# Alumina thickness formed by trimethylaluminium reduction of a native oxide

**Result.** A native oxide $\mathrm{M}_x\mathrm{O}_y$ of thickness $h$ is reduced by trimethylaluminium, $\mathrm{Al(CH_3)_3}$. If all its oxygen is retained as $\mathrm{Al_2O_3}$, the alumina has the thickness

$$t = k\,h,\qquad k=\frac{y}{3}\,\frac{V_{\mathrm{al}}}{V_{\mathrm{ox}}}.$$

Here $V_{\mathrm{al}}$ and $V_{\mathrm{ox}}$ are the volumes per mole of formula units $\mathrm{Al_2O_3}$ and $\mathrm{M}_x\mathrm{O}_y$.

The comments below refer to a model layer of composition $\mathrm{As_2O_5}$ on InGaAs, with $h=$ 0.5 nm. Its molar volumes are assumed: $V_{\mathrm{ox}}=$ 55 cm³/mol and $V_{\mathrm{al}}=$ 35 cm³/mol. The numerical results therefore belong to this model.

## Comments on the terms

**Beside "thickness".** Thickness means volume divided by the projected area $A$ of the substrate. For alumina, $t$ counts the volume of the $\mathrm{Al_2O_3}$ formula units. Reduced M that stays on the surface occupies a volume of its own, which is not part of $t$.

**Beside "volume per mole of formula units".** The formula unit fixes the factor $y/3$. Suppose that the volumes are instead quoted per mole of cations, $v_{\mathrm M}$ and $v_{\mathrm{Al}}$. Then $V_{\mathrm{ox}}=x\,v_{\mathrm M}$ and $V_{\mathrm{al}}=2v_{\mathrm{Al}}$, so that

$$k=\frac{y}{3}\,\frac{2}{x}\,\frac{v_{\mathrm{Al}}}{v_{\mathrm M}}.$$

For $\mathrm{As_2O_5}$ the factor $2/x$ equals 1, and its omission leaves the answer unchanged. For $\mathrm{GeO_2}$ it equals 2, and its omission halves the answer.

**Beside the volume ratio.** A freely expanding grain whose volume changes by a factor $k$, with its shape preserved, changes each edge by $k^{1/3}$. The film has a fixed area $A$, so the entire factor $k$ appears in its thickness. The value of $V_{\mathrm{al}}$ must accordingly describe the alumina in the state in which it lies on the substrate.

## First derivation: count the oxygen

**Beside "all its oxygen".** Let $z$ run along the surface normal. One mole of $\mathrm{M}_x\mathrm{O}_y$ holds $y$ moles of oxygen in the volume $V_{\mathrm{ox}}$, so the oxygen concentration in the native oxide is $y/V_{\mathrm{ox}}$. The amount of oxygen per area before the reaction is

$$n_{\mathrm O}=\int_0^h\frac{y}{V_{\mathrm{ox}}}\,dz=\frac{y\,h}{V_{\mathrm{ox}}}.$$

**Beside "retained as $\mathrm{Al_2O_3}$".** One mole of alumina holds three moles of oxygen in the volume $V_{\mathrm{al}}$. After the reaction the amount of oxygen per area is

$$n'_{\mathrm O}=\int_0^t\frac{3}{V_{\mathrm{al}}}\,dz=\frac{3}{V_{\mathrm{al}}}\,t.$$

Retention means that no oxygen leaves, and that none remains outside the alumina. No other source adds oxygen. Hence $n'_{\mathrm O}=n_{\mathrm O}$, or

$$\frac{3}{V_{\mathrm{al}}}\,t=\frac{y}{V_{\mathrm{ox}}}\,h.$$

Multiplication by $V_{\mathrm{al}}/3$ gives

$$t=\frac{y}{3}\,\frac{V_{\mathrm{al}}}{V_{\mathrm{ox}}}\,h .$$

This completes the first derivation.

**Beside the factor $y/3$.** Define the volume per oxygen atom in each oxide,

$$\omega_{\mathrm{ox}}=\frac{V_{\mathrm{ox}}}{yN_{\mathrm A}},\qquad \omega_{\mathrm{al}}=\frac{1}{3}\,\frac{V_{\mathrm{al}}}{N_{\mathrm A}},$$

with $N_{\mathrm A}$ the Avogadro constant. The result becomes $t/h=\omega_{\mathrm{al}}/\omega_{\mathrm{ox}}$. The oxygen atoms are the same in number before and after, and the thickness follows the room that each one takes. In the model, $\omega_{\mathrm{ox}}=$ 18.3 Å³ and $\omega_{\mathrm{al}}=$ 19.4 Å³.

**Beside "a layer of thickness $h$".** The native oxide need not be flat. Let its local thickness be $h(\mathbf r)$, with the mean $\bar h=A^{-1}\int h\,dA$. The total oxygen is $yA\bar h/V_{\mathrm{ox}}$, and the total oxygen in the alumina is $(3/V_{\mathrm{al}})\,A\bar t$. Equating them gives $\bar t=k\bar h$. This relation between means also holds if oxygen moves sideways during the reaction. The local relation $t(\mathbf r)=k\,h(\mathbf r)$ requires in addition that no net oxygen moves sideways.

## Second derivation: count electrons and aluminium

**Beside "reduction".** This route finds how much trimethylaluminium the oxide consumes, and obtains the alumina from the aluminium delivered. It does not use an oxygen balance between the two layers.

The convention for formal charges is as follows. Oxygen in an oxide carries $-2$, aluminium carries $+3$, and a methyl group bound to Al or M carries $-1$. A methyl group in ethane carries 0.

One formula unit of the native oxide is neutral, so its $x$ atoms of M together carry the charge $+2y$. After the reaction, each M is either an uncharged element or part of a neutral methyl compound. Let $a$ be the number of methyl groups bound to M at the end, per original formula unit. Neutrality of these products gives the $x$ atoms of M the total charge $+a$. They have therefore accepted $2y-a$ electrons.

**Beside the source of these electrons.** Let the remaining methyl groups pair to form ethane. Each group goes from charge $-1$ to charge 0 and releases one electron, so one ethane molecule accounts for two electrons. If $e$ is the number of ethane molecules per original formula unit, and methyl groups are the source of all the electrons, then

$$2e=2y-a .$$

**Beside the precursor consumption.** Let $n$ be the number of $\mathrm{Al(CH_3)_3}$ molecules consumed per original formula unit. They bring $3n$ methyl groups, of which $a$ end on M and $2e$ end in ethane. Thus

$$3n=a+2e=a+(2y-a)=2y,\qquad n=\frac{2y}{3}.$$

The number $a$ cancels. A methyl group that stays on M and one that leaves in ethane each account for one unit of the original positive charge on M.

**Beside the reaction equation.** Two sets of products for $\mathrm{As_2O_5}$ show this cancellation. The equations are written per formula unit of alumina. With elemental arsenic, $a=0$:

$$\frac{3}{5}\,\mathrm{As_2O_5}+2\,\mathrm{Al(CH_3)_3}\rightarrow\mathrm{Al_2O_3}+\frac{6}{5}\,\mathrm{As}+3\,\mathrm{C_2H_6}.$$

With trimethylarsine, $a=6$:

$$\frac{3}{5}\,\mathrm{As_2O_5}+2\,\mathrm{Al(CH_3)_3}\rightarrow\mathrm{Al_2O_3}+\frac{6}{5}\,\mathrm{As(CH_3)_3}+\frac{6}{5}\,\mathrm{C_2H_6}.$$

Both equations balance in As, O, Al, C and H. They differ in the amount of ethane and agree in the amount of alumina. These product sets are premises of the example, and the balance does not decide between them.

**Beside the step from aluminium to thickness.** The native oxide holds $h/V_{\mathrm{ox}}$ moles of formula units per area. The amount of aluminium delivered per area is therefore

$$n_{\mathrm{Al}}=\frac{2y}{3}\,\frac{h}{V_{\mathrm{ox}}}.$$

All of it enters $\mathrm{Al_2O_3}$, where one mole of aluminium takes the volume $V_{\mathrm{al}}/2$. The alumina volume per area is

$$t=n_{\mathrm{Al}}\,\frac{V_{\mathrm{al}}}{2}=\frac{2y}{3}\,\frac{h}{V_{\mathrm{ox}}}\,\frac{V_{\mathrm{al}}}{2}=\frac{y}{3}\,\frac{V_{\mathrm{al}}}{V_{\mathrm{ox}}}\,h .$$

This completes the second derivation.

**Beside the agreement.** The second route yields $n/2=y/3$ formula units of alumina per original formula unit. Each holds three oxygen atoms, so together they contain $y$ oxygen atoms, which is the number that the native oxide held. Oxygen retention, a premise of the first route, is thus a consequence of the second.

## Comments on the model layer

**Beside the number.** For $\mathrm{As_2O_5}$, $y=5$ and

$$k=\frac{5}{3}\,\frac{V_{\mathrm{al}}}{V_{\mathrm{ox}}}.$$

The assumed volumes give $k=$ 1.06. The layer of 0.5 nm becomes alumina with $t=$ 0.530 nm.

The alumina is thicker than the native oxide when $k>1$, which means $V_{\mathrm{ox}}/V_{\mathrm{al}}<y/3$. The model meets this condition, although one formula unit of its alumina is smaller than one of its $\mathrm{As_2O_5}$. Replacement of formula units one for one would give 0.318 nm, because it omits the factor $5/3$.

For which molar volumes of the native oxide is the alumina thicker than the layer it replaces? The plot shows the alumina thickness against $V_{\mathrm{ox}}$ for $\mathrm{As_2O_5}$, with $h=$ 0.5 nm and $V_{\mathrm{al}}=$ 35 cm³/mol held fixed, beside the thickness for replacement one for one. The curve of $t=k\,h$ crosses $h$ at $V_{\mathrm{ox}}=$ 58.3 cm³/mol, slightly above the model value, whereas replacement one for one gives less than $h$ over the whole range shown.

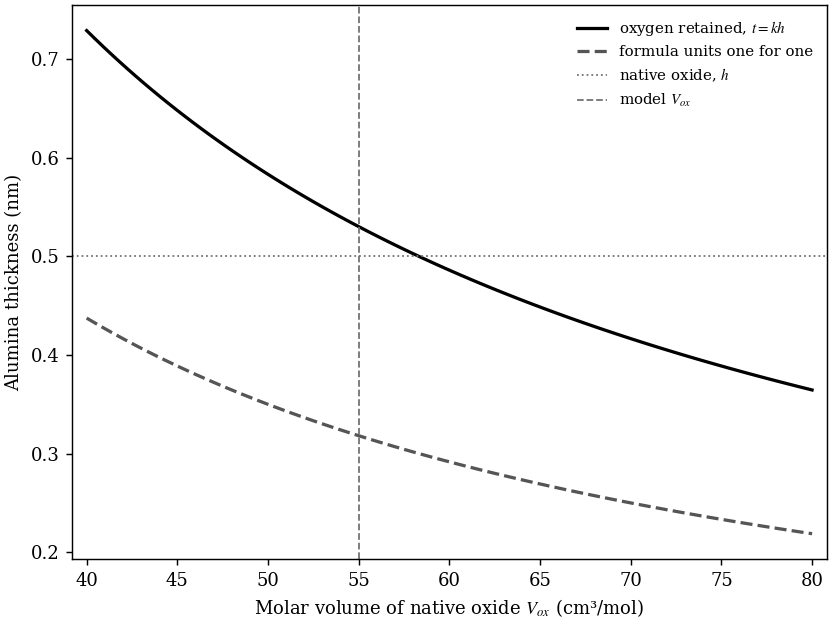

**Beside the amounts.** The native oxide of the model holds 27.4 oxygen atoms per nm². The second route gives two aluminium atoms for every three oxygen atoms, hence 18.2 aluminium atoms per nm². This is also the number of precursor molecules consumed per nm², since each molecule $\mathrm{Al(CH_3)_3}$ brings one aluminium atom.

**Beside densities in place of volumes.** Let $m_{\mathrm{ox}}$ and $m_{\mathrm{al}}$ be the masses of one formula unit, and $\rho_{\mathrm{ox}}$ and $\rho_{\mathrm{al}}$ the mass densities. From $V=N_{\mathrm A}m/\rho$ follows

$$t=\frac{y}{3}\,\frac{m_{\mathrm{al}}\,\rho_{\mathrm{ox}}}{m_{\mathrm{ox}}\,\rho_{\mathrm{al}}}\,h .$$

The density of the native oxide stands in the numerator: a denser native oxide of the same thickness and composition holds more oxygen. The assumed volumes correspond to $\rho_{\mathrm{ox}}=$ 4.18 g/cm³ and $\rho_{\mathrm{al}}=$ 2.91 g/cm³.

**Beside "is reduced", when several exposures are needed.** Let each exposure convert the same fraction $p$ of the native oxide still present, with $0<p\le1$. Exposure number $j$ converts the thickness $p(1-p)^{j-1}h$. The sum over $N$ exposures is a geometric series, and the alumina thickness is

$$t_N=k\,h\sum_{j=1}^{N}p(1-p)^{j-1}=k\,h\,\bigl[1-(1-p)^N\bigr].$$

As $N\to\infty$, $t_N$ tends to $k\,h$ for every such $p$. The fraction $p$ sets how many exposures are needed, and drops out of the final thickness. With an assumed $p=$ 0.6, three exposures give 0.496 nm. The formula counts alumina made from native-oxide oxygen, so no water or other oxidant is admitted between the exposures.

## What each route assumes

**Both routes.**

- The native oxide has the composition $\mathrm{M}_x\mathrm{O}_y$ and a uniform molar volume $V_{\mathrm{ox}}$.
- The alumina has the composition $\mathrm{Al_2O_3}$ and a uniform molar volume $V_{\mathrm{al}}$.
- The projected area is the same before and after the reaction.
- The native oxide is fully converted, and no other oxidant takes part.

**The first route.** It assumes that all oxygen of the native oxide ends in the alumina. It needs no statement about the fate of M, the fate of the methyl groups or the source of the electrons. If a fraction $f$ of the oxygen ends in alumina instead, the same balance reads $(3/V_{\mathrm{al}})\,t=f\,(y/V_{\mathrm{ox}})\,h$, and gives $t=f\,k\,h$.

**The second route.** It assumes these points about the reaction:

- M ends free of oxygen, as the element or as a neutral methyl compound.
- Every methyl group of the consumed precursor ends on M or in ethane.
- All aluminium of the consumed precursor ends in $\mathrm{Al_2O_3}$.
- The methyl groups supply all electrons that M accepts, and the InGaAs supplies none.

**Beside the last point.** Its effect on the thickness can be derived. Let the semiconductor supply $s$ electrons per formula unit of native oxide, with $0\le s\le 2y-a$. The electron balance becomes $2e+s=2y-a$, and the methyl balance gives

$$3n=a+2e=2y-s .$$

The number of alumina formula units is $n/2=(2y-s)/6$, and they hold $y-s/2$ oxygen atoms. The remaining $s/2$ oxide ions balance the charge $+s$ of the oxidised semiconductor, if no oxygen leaves the surface. The fraction of oxygen retained in alumina is then

$$f=\frac{y-s/2}{y}=1-\frac{s}{2y},\qquad t=\Bigl(1-\frac{s}{2y}\Bigr)k\,h .$$

For $\mathrm{As_2O_5}$ with an assumed $s=$ 1, the model gives $f=$ 0.900 and $t=$ 0.477 nm. Under the other premises of the second route, $f=1$ requires $s=0$. The retention premise of the first route and the electron premise of the second are then equivalent.